## Appendix: Rényi entropies, their ordering in α and their free-energy form

### 1. Premises and conventions

Let $\rho$ be a density operator: $\rho\ge 0$ and $\mathrm{Tr}\,\rho=1$. Its nonzero eigenvalues, repeated according to multiplicity, are written $p_i$, so that $0<p_i\le 1$ and $\sum_i p_i=1$. The number $R$ of these eigenvalues is the rank of $\rho$; it may be infinite. Logarithms are natural, and entropies are dimensionless (Boltzmann's constant $k$ is not included in them).

For $\alpha>0$ the operator $\rho^\alpha$ has the eigenvectors of $\rho$ and the eigenvalues $p_i^\alpha$, with zero on the kernel. Hence
$$\mathrm{Tr}\,\rho^\alpha=\sum_i p_i^\alpha .$$
The Rényi entropy of order $\alpha$ and the von Neumann entropy are
$$S_\alpha=\frac{\ln \mathrm{Tr}\,\rho^\alpha}{1-\alpha}\quad(\alpha>0,\ \alpha\ne1),\qquad S=-\sum_i p_i\ln p_i .$$

One premise is added for infinite rank:

**(A)** $\mathrm{Tr}\,\rho^\alpha<\infty$ for every $\alpha>0$.

For finite rank, (A) holds because the sum has finitely many terms.

The derivation uses the function
$$\psi(\alpha)=\ln\sum_i p_i^\alpha,\qquad \psi(1)=0,\qquad S_\alpha=-\frac{\psi(\alpha)-\psi(1)}{\alpha-1}. \tag{1}$$
Thus $S_\alpha$ is minus the slope of the chord of $\psi$ between $1$ and $\alpha$.

### 2. Convexity of ψ

**Termwise differentiation.** Differentiating $p_i^\alpha$ $m$ times gives $p_i^\alpha(\ln p_i)^m$. Fix $a>0$. For all $\alpha\ge a$,
$$p_i^\alpha|\ln p_i|^m\le p_i^{a}|\ln p_i|^m\le C\,p_i^{a/2},\qquad C=\max_{0<y\le1}y^{a/2}|\ln y|^m .$$
The constant $C$ is finite, since $y^{a/2}|\ln y|^m$ tends to a finite limit as $y\to0$ and is continuous on $(0,1]$. By (A) the sum $\sum_i p_i^{a/2}$ converges. The Weierstrass test then gives uniform convergence of the series for $m=0,1,2$ on $\alpha\ge a$. Since $a$ is an arbitrary positive number, $\psi$ is twice continuously differentiable on $(0,\infty)$, and its derivatives may be taken term by term.

**The derivatives.** Introduce the weights
$$w_i(\alpha)=\frac{p_i^\alpha}{\sum_j p_j^\alpha}=p_i^\alpha e^{-\psi(\alpha)},\qquad \sum_i w_i=1,$$
and write $\langle\cdot\rangle_\alpha$ for the mean with these weights. The first derivative is
$$\psi'(\alpha)=\frac{\sum_i p_i^\alpha\ln p_i}{\sum_j p_j^\alpha}=\langle\ln p\rangle_\alpha .$$
The quotient rule gives the second:
$$\psi''(\alpha)=\langle(\ln p)^2\rangle_\alpha-\langle\ln p\rangle_\alpha^2=\mathrm{Var}_\alpha(\ln p)\ge0. \tag{2}$$
All weights are positive. The variance therefore vanishes if and only if all $p_i$ are equal, which requires finite rank and $p_i=1/R$.

### 3. Monotonicity

By the fundamental theorem of calculus, with the integration variable written as $1+t(\alpha-1)$,
$$\psi(\alpha)-\psi(1)=(\alpha-1)\int_0^1\psi'\big(1+t(\alpha-1)\big)\,dt .$$
Insertion into (1) cancels the factor $\alpha-1$:
$$S_\alpha=-\int_0^1\psi'\big(1+t(\alpha-1)\big)\,dt. \tag{3}$$
The right side is also defined at $\alpha=1$, and it is continuous there. It extends $S_\alpha$ to $\alpha=1$ with the value
$$S_1=-\psi'(1)=-\sum_i p_i\ln p_i=S .$$

Because $\psi''$ is continuous, (3) may be differentiated under the integral:
$$\boxed{\frac{dS_\alpha}{d\alpha}=-\int_0^1 t\,\psi''\big(1+t(\alpha-1)\big)\,dt\le0.} \tag{4}$$
So $S_\alpha$ is non-increasing on the whole range $\alpha>0$, including the passage through $\alpha=1$. If the $p_i$ are not all equal, $\psi''>0$ everywhere and the decrease is strict. If they are all equal, $\mathrm{Tr}\,\rho^\alpha=R^{1-\alpha}$ and $S_\alpha=\ln R$ for every $\alpha$.

At $\alpha=1$ the factor $\psi''(1)$ leaves the integral, and $\int_0^1t\,dt=1/2$ gives
$$\left.\frac{dS_\alpha}{d\alpha}\right|_{\alpha=1}=-\tfrac12\,\mathrm{Var}_1(\ln p). \tag{5}$$

**Relative-entropy form.** For $\alpha\neq1$, direct differentiation of $S_\alpha=-\psi/(\alpha-1)$ gives
$$\frac{dS_\alpha}{d\alpha}=-\frac{(\alpha-1)\psi'(\alpha)-\psi(\alpha)}{(\alpha-1)^2}.$$
The relative entropy of the weights $w_i(\alpha)$ with respect to $p_i$ is
$$D(w\Vert p)=\sum_i w_i\ln\frac{w_i}{p_i}=\sum_i w_i\big[(\alpha-1)\ln p_i-\psi(\alpha)\big]=(\alpha-1)\psi'(\alpha)-\psi(\alpha).$$
Therefore
$$\frac{dS_\alpha}{d\alpha}=-\frac{D(w(\alpha)\Vert p)}{(\alpha-1)^2}. \tag{6}$$
The inequality $\ln y\le y-1$ with $y=p_i/w_i$ yields $D\ge-\sum_i w_i(p_i/w_i-1)=0$. This confirms the sign in (4) by a second route.

### 4. The two ends of the range

**Order zero.** For finite rank, $p_i^\alpha\to1$ in each of the $R$ terms as $\alpha\to0^+$. Hence
$$\lim_{\alpha\to0^+}S_\alpha=\ln R .$$
For infinite rank, choose any $M$ of the eigenvalues. Their contribution to $\sum_i p_i^\alpha$ tends to $M$, so the lower limit of $S_\alpha$ is at least $\ln M$. As $M$ is arbitrary, $S_\alpha\to\infty$. The limit is thus $\ln R$ in both cases, with $\ln\infty=\infty$.

**Infinite order.** Let $\lambda_{\max}$ be the largest eigenvalue. It exists because $\sum_i p_i=1$ permits finitely many eigenvalues above any positive level. For $\alpha>1$,
$$\lambda_{\max}^\alpha\le\sum_i p_i^\alpha=\sum_i p_i^{\alpha-1}p_i\le\lambda_{\max}^{\alpha-1}.$$
Taking logarithms and dividing by the negative number $1-\alpha$ reverses the order:
$$-\ln\lambda_{\max}\le S_\alpha\le\frac{\alpha}{\alpha-1}\big(-\ln\lambda_{\max}\big). \tag{7}$$
Both bounds converge to the same value, so $S_\infty=-\ln\lambda_{\max}$.

With (4), the complete ordering for $0<\alpha<1<\beta$ is
$$\boxed{\ln R\ \ge\ S_\alpha\ \ge\ S\ \ge\ S_\beta\ \ge\ -\ln\lambda_{\max}.} \tag{8}$$

### 5. Gibbs states and the free energy

Let $H$ be a Hamiltonian with discrete spectrum for which
$$Z(T)=\mathrm{Tr}\,e^{-H/kT}<\infty\quad\text{for every }T>0 .$$
The Gibbs state and the free energy are
$$\rho=\frac{e^{-H/kT}}{Z(T)},\qquad F(T)=-kT\ln Z(T).$$
Since $Z(T)$ is a number, it commutes with every operator, and the power of the state is
$$\rho^\alpha=\frac{e^{-\alpha H/kT}}{Z(T)^\alpha}=\frac{e^{-H/k(T/\alpha)}}{Z(T)^\alpha}.$$
The numerator is the unnormalised Gibbs operator at temperature $T/\alpha$. Its trace gives
$$\mathrm{Tr}\,\rho^\alpha=\frac{Z(T/\alpha)}{Z(T)^\alpha}. \tag{9}$$
This is finite for every $\alpha>0$, so premise (A) holds.

The definition of $F$ at the two temperatures gives
$$\ln Z(T)=-\frac{F(T)}{kT},\qquad \ln Z(T/\alpha)=-\frac{\alpha F(T/\alpha)}{kT}.$$
The logarithm of (9) is therefore
$$\ln\mathrm{Tr}\,\rho^\alpha=-\frac{\alpha F(T/\alpha)}{kT}+\frac{\alpha F(T)}{kT},$$
and division by $1-\alpha$ yields
$$\boxed{S_\alpha=\frac{\alpha}{1-\alpha}\,\frac{F(T)-F(T/\alpha)}{kT}.} \tag{10}$$
A constant added to $H$ adds the same constant to $F(T)$ and $F(T/\alpha)$ and cancels.

**Chord form.** Put $T'=T/\alpha$. Then $T(1-\alpha)/\alpha=T'-T$, and (10) becomes
$$S_\alpha=-\frac1k\,\frac{F(T')-F(T)}{T'-T}. \tag{11}$$
In the limit $\alpha\to1$, $T'$ tends to $T$ and $S_\alpha$ tends to the von Neumann entropy $S(T)$ of the Gibbs state. This proves $S(T)=-F'(T)/k$. The derivative is continuous, because $F(T/\alpha)=F(T)-kT\psi(\alpha)/\alpha$ and $\psi$ is twice continuously differentiable. Integration of $F'=-kS$ turns (11) into
$$S_\alpha=\frac{1}{T'-T}\int_T^{T'}S(\tau)\,d\tau. \tag{12}$$
The Rényi entropy at temperature $T$ is the mean of the von Neumann entropies of the Gibbs states between $T$ and $T/\alpha$.

As $\alpha$ grows, $T'$ falls. Monotonicity of $S_\alpha$ at every $T$ thus says that the chord slopes of $F$ from any fixed point do not increase with $T'$, which is concavity of $F$.

At infinite order, the largest eigenvalue is $e^{-E_0/kT}/Z(T)$ with $E_0$ the lowest energy. Hence
$$S_\infty=\frac{E_0-F(T)}{kT}.$$

### 6. The harmonic oscillator

Take $H=\hbar\omega\,a^\dagger a$ with $[a,a^\dagger]=1$. The zero-point energy is omitted, as (10) does not depend on it. With $x=e^{-\hbar\omega/kT}$, $0<x<1$, the geometric series gives
$$Z(T)=\sum_{n=0}^\infty x^n=\frac1{1-x},\qquad p_n=(1-x)x^n .$$
The mean occupation is
$$\bar n=(1-x)\sum_{n=0}^\infty n x^n=(1-x)\frac{x}{(1-x)^2}=\frac{x}{1-x}.$$
Solving for $x$,
$$x=\frac{\bar n}{\bar n+1},\qquad 1-x=\frac1{\bar n+1}.$$
Replacing $T$ by $T/\alpha$ replaces $x$ by $x^\alpha$. Equation (9) then reads
$$\mathrm{Tr}\,\rho^\alpha=\frac{(1-x)^\alpha}{1-x^\alpha}
=\frac{(\bar n+1)^{-\alpha}}{1-\bar n^\alpha(\bar n+1)^{-\alpha}}
=\frac1{(\bar n+1)^\alpha-\bar n^\alpha}.$$
The logarithm of the reciprocal changes sign, so that
$$\boxed{S_\alpha=\frac{\ln\big[(\bar n+1)^\alpha-\bar n^\alpha\big]}{\alpha-1}.} \tag{13}$$

Particular orders follow.

- For $\alpha\to1$ the bracket tends to 1, and the quotient tends to the derivative of its logarithm: $S=(\bar n+1)\ln(\bar n+1)-\bar n\ln\bar n$.
- For $\alpha=2$, $(\bar n+1)^2-\bar n^2=2\bar n+1$, so $S_2=\ln(2\bar n+1)$.
- For $\alpha\to\infty$, the largest eigenvalue is $p_0=1/(\bar n+1)$, so $S_\infty=\ln(\bar n+1)$.
- For $\alpha\to0^+$, the bracket is $\alpha\ln(1+1/\bar n)+O(\alpha^2)$. Since $\alpha\ln\alpha\to0$, the sum $S_\alpha+\ln\alpha$ tends to $-\ln\ln(1+1/\bar n)=\ln(kT/\hbar\omega)$. The entropy diverges as $-\ln\alpha$, in agreement with the infinite rank.

The slope at order one follows from (5). Here $\psi(\alpha)=\alpha\ln(1-x)-\ln(1-x^\alpha)$, and two differentiations give
$$\psi''(\alpha)=\frac{x^\alpha(\ln x)^2}{(1-x^\alpha)^2}.$$
At $\alpha=1$, $x/(1-x)^2=\bar n(\bar n+1)$, whence
$$\left.\frac{dS_\alpha}{d\alpha}\right|_{\alpha=1}=-\tfrac12\,\bar n(\bar n+1)\ln^2\!\Big(1+\frac1{\bar n}\Big). \tag{14}$$

### 7. One arm of a two-mode squeezed vacuum

**The state.** Two modes with annihilation operators $a$ and $b$ are prepared in
$$|\Psi\rangle=U|0,0\rangle,\qquad U=e^{rK},\qquad K=a^\dagger b^\dagger-ab,\qquad r>0 .$$
$K$ is anti-Hermitian, so $U$ is unitary and $U^\dagger$ follows from $U$ by $r\to-r$. The commutators $[a,K]=b^\dagger$ and $[b^\dagger,K]=a$ give
$$\frac{d}{dr}\,U^\dagger aU=U^\dagger b^\dagger U,\qquad \frac{d}{dr}\,U^\dagger b^\dagger U=U^\dagger aU .$$
With the initial values $a$ and $b^\dagger$ at $r=0$, the solution is
$$U^\dagger aU=a\cosh r+b^\dagger\sinh r,\qquad U^\dagger bU=b\cosh r+a^\dagger\sinh r, \tag{15}$$
the second relation following by exchange of the modes.

**Schmidt form.** From $a|0,0\rangle=0$ follows $UaU^\dagger|\Psi\rangle=0$. Reversing the sign of $r$ in (15), this reads
$$a|\Psi\rangle=\tanh r\;b^\dagger|\Psi\rangle,\qquad b|\Psi\rangle=\tanh r\;a^\dagger|\Psi\rangle .$$
Expand $|\Psi\rangle=\sum_{m,n}c_{mn}|m,n\rangle$. The first condition gives $c_{m0}=0$ for $m\ge1$, and
$$c_{mn}=\tanh r\,\sqrt{n/m}\;c_{m-1,n-1}\qquad(m,n\ge1).$$
The second gives $c_{0n}=0$ for $n\ge1$. Repeated use of the recursion lowers both indices together. For $m\ne n$ it ends at one of the vanishing coefficients, so $c_{mn}=0$. For $m=n$ it gives $c_{nn}=c_{00}\tanh^n r$. Normalisation requires $|c_{00}|^2=1-\tanh^2r=1/\cosh^2r$. With the overall phase chosen so that $c_{00}>0$,
$$|\Psi\rangle=\frac1{\cosh r}\sum_{n=0}^\infty\tanh^n r\,|n,n\rangle. \tag{16}$$

**The reduced state.** The partial trace over mode $b$ removes the terms between different $n$:
$$\rho_A=\frac1{\cosh^2r}\sum_{n=0}^\infty\tanh^{2n}r\,|n\rangle\langle n| .$$
This is the oscillator state of Section 6 with $x=\tanh^2r$ and $\bar n=\sinh^2r$. For a mode of frequency $\omega$ it equals the Gibbs state at the temperature fixed by $kT/\hbar\omega=1/\ln(1+1/\bar n)$. Since $\bar n+1=\cosh^2r$, equation (13) becomes
$$S_\alpha=\frac{\ln\big(\cosh^{2\alpha}r-\sinh^{2\alpha}r\big)}{\alpha-1}. \tag{17}$$
At $\alpha=1/2$ the bracket is $\cosh r-\sinh r=e^{-r}$, and therefore $S_{1/2}=2r$.

**Decibels.** With $q_A=(a+a^\dagger)/\sqrt2$ and $q_B=(b+b^\dagger)/\sqrt2$, each vacuum variance is $1/2$. Equation (15) gives
$$U^\dagger(q_A-q_B)U=e^{-r}(q_A-q_B).$$
The variance of $(q_A-q_B)/\sqrt2$ is thus $e^{-2r}/2$, smaller than its vacuum value by the factor $G=e^{2r}$. The squeezing level in decibels is defined as $s=10\log_{10}G$. Hence
$$\bar n=\sinh^2r=\frac{(G-1)^2}{4G},\qquad S_{1/2}=\ln G. \tag{18}$$

### 8. Numerical illustration

For a squeezing level of 10 dB, $G$ = 10.00 and $r$ = 1.151. One arm has mean occupation $\bar n$ = 2.025 and temperature parameter $kT/\hbar\omega$ = 2.492. Equation (13) and its limits give

- $S_{1/2}$ = 2.303,
- $S_1=S$ = 1.920,
- $S_2$ = 1.619,
- $S_\infty$ = 1.107.

The slope (14) at $\alpha=1$ is −0.4933.

The free-energy form reproduces the entry for $\alpha=2$. With energies counted from the ground level, $F(T)=kT\ln(1-x)$ and $F(T/2)=\tfrac12kT\ln(1-x^2)$. Their values are $F(T)/\hbar\omega$ = −2.758 and $F(T/2)/\hbar\omega$ = −0.7406. Equation (10) then gives
$$S_2=\frac{2\,[F(T/2)-F(T)]}{kT},$$
which equals 1.619. The four entropies decrease with order, as (8) requires, while the order-zero limit is infinite because every number state is occupied.

$S_\alpha$ of one arm, from (13), is plotted against the order $\alpha$ on a logarithmic axis, with the squeezing level held at 10 dB. The curve falls throughout, passes through the von Neumann entropy $S$ at $\alpha=1$ and approaches $S_\infty$ from above at large orders. Towards small $\alpha$ it rises as a nearly straight line, which is the divergence as $-\ln\alpha$.

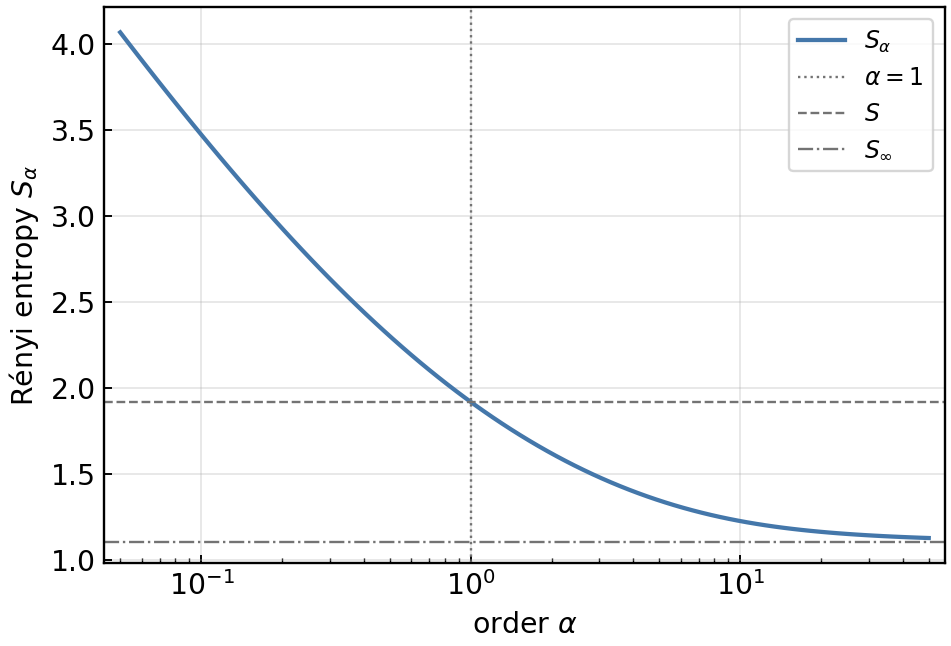

